# Worst-pattern eye closure of a single-pole link

**Premises.** Symbols $b_n=\pm1$, each held for a period $T$, drive a noiseless linear channel $\tau\dot y+y=b(t)$. Every pattern is allowed and extends into the infinite past. The bounded output is sampled at the end of each bit. The signed eye height $E$ is the lowest sample for $+1$ minus the highest for $-1$; $E\le0$ means a closed eye.

## 1. Scaling variable and worst pattern

Being dimensionless, $E$ depends on the two times through $x=T/\tau$. With $a=e^{-x}$, integrating over one bit and iterating gives

$$y_n=a\,y_{n-1}+(1-a)b_n=(1-a)\sum_{k=0}^{\infty}a^k b_{n-k}.$$

The present bit has weight $1-a$; the earlier bits have positive weights summing to $a$. The lowest $+1$ sample therefore follows an unbroken run of $-1$ and equals $1-2a$. By symmetry,

$$\boxed{E=2\left(1-2e^{-T/\tau}\right)}$$

The eye closes when the two weights balance, $a=1/2$, at **$T=\tau\ln2$**.

## 2. Regimes and crossover

For an open eye, the amplitude factor that restores the full height is $\Pi=2/E$.

- **Long bits, $x\gg1$.** The height approaches 2 with deficit $4e^{-x}$, and $\Pi=1+2e^{-x}+O(e^{-2x})$.
- **Near closure, $x=\ln2+\delta$ with $0<\delta\ll1$.** Here $E=2(1-e^{-\delta})=2\delta-\delta^2+O(\delta^3)$, so the penalty diverges: $\Pi=1/\delta+1/2+O(\delta)$.
- **Short bits, $x\ll1$.** Expanding the exponential gives $E=-2+4x-2x^2+O(x^3)$. In the worst pattern the history outweighs the present bit, $a>1-a$, so the lowest $+1$ sample, $1-2a$, is negative.

Define the crossover by the loss of half the height, $\Pi=2$. It lies at $x=\ln4$, at half the closing bit rate.

## 3. Photodiode front end

Model the photodiode as a current source with capacitance $C$ and load $R$, so that $C\dot v+v/R=i$ and $\tau=RC$. A responsivity $S$ and a peak-to-peak optical swing $\Delta P$ give the current swing $\Delta I=S\,\Delta P$. Measured from its midlevel, the voltage is $R\,\Delta I\,y/2$.

The voltage eye $V$, together with $\Delta I$, $R$, $C$ and $T$, involves three independent dimensions and hence two dimensionless groups. With $V_0=\Delta I\,T/C$,

$$V=R\,\Delta I\,(1-2e^{-x}),\qquad \frac{V}{V_0}=g(x)=\frac{1-2e^{-x}}{x}.$$

Small $R$, small $C$ or long $T$ gives $V\simeq R\,\Delta I$, with relative correction $-2e^{-x}$. The opposite limits give a closed eye, $g=-1/x+2-x+O(x^2)$.

At fixed $C$ and $T$, closure occurs at $R_c=T/(C\ln2)$. Putting $R=R_c(1-\epsilon)$ gives $x=\ln2/(1-\epsilon)$ and

$$V=V_0\left[\epsilon-\tfrac12\epsilon^2\ln2+O(\epsilon^3)\right].$$

The best load follows from

$$g'(x)=\frac{2(1+x)e^{-x}-1}{x^2}.$$

The numerator falls monotonically from $1$ to $-1$, so there is a single maximum, at $x_*$ = 1.678. Substituting $2e^{-x_*}=1/(1+x_*)$ yields

$$\boxed{R_*=\frac{T}{x_*C},\qquad V_{\max}=\frac{\Delta I\,T}{(1+x_*)\,C}}$$

This load separates the gain-limited regime from the bandwidth-limited one. A required eye $V_{\rm req}$ limits the bit rate, with the load optimised, to

$$B_{\max}=\frac{\Delta I}{(1+x_*)\,C\,V_{\rm req}}.$$

## 4. Numbers

Take $T$ = 40 ps and $\Delta P$ = 0.1 mW, with assumed model parameters $C$ = 100 fF and $S$ = 0.8 A/W. Then $\Delta I$ = 0.0800 mA and $V_0$ = 32 mV.

| Load | $R$ (Ω) | $x$ | $E$ | $V$ (mV) |
|---|---|---|---|---|
| Gain-limited | 100 | 4 | 1.93 | 7.71 |
| Optimum | 238 | 1.68 | 1.25 | 11.9 |
| Bandwidth-limited | 500 | 0.800 | 0.203 | 4.05 |

The model's eye closes at $R_c$ = 577 Ω. For an assumed requirement $V_{\rm req}$ = 10 mV, its highest bit rate is **29.9 Gb/s**.

Which loads give an eye of the required height? The plot shows $V$ against $R$ at $C$ = 100 fF and $\Delta I$ = 0.0800 mA: for $T$ = 40 ps the eye first grows as $R\,\Delta I$, exceeds $V_{\rm req}$ over a range of loads around its maximum of 11.9 mV at $R_*$, and closes at $R_c$. At the shorter period $1/B_{\max}$ = 33.5 ps that range shrinks to a single load, 199 Ω, where the curve just touches $V_{\rm req}$.

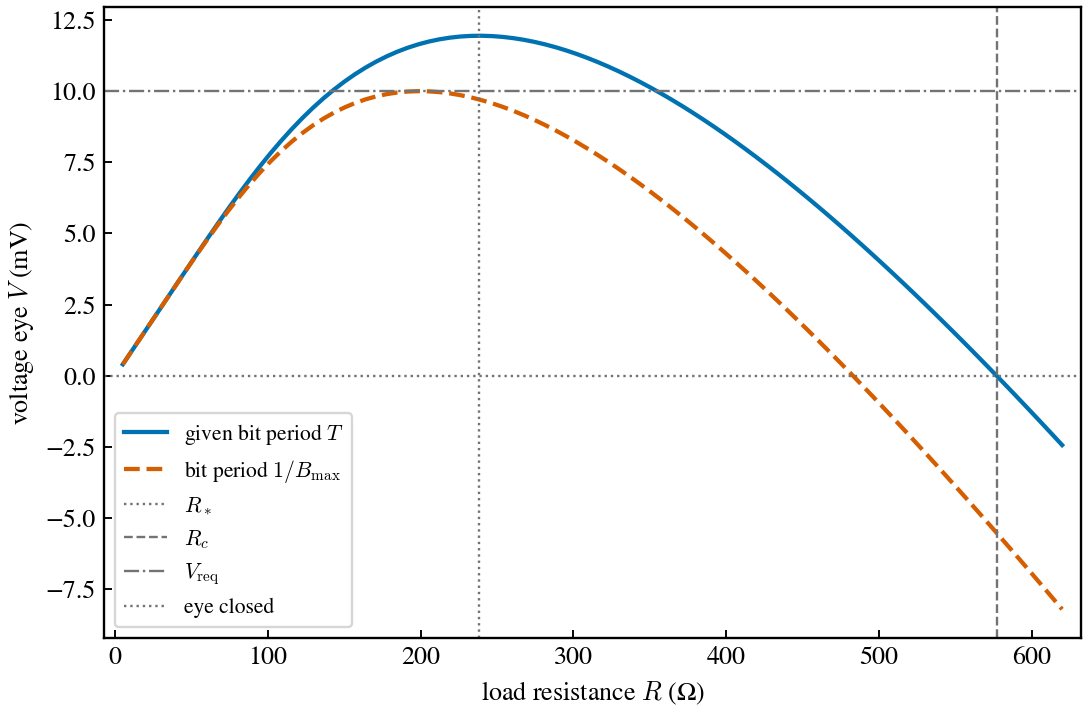

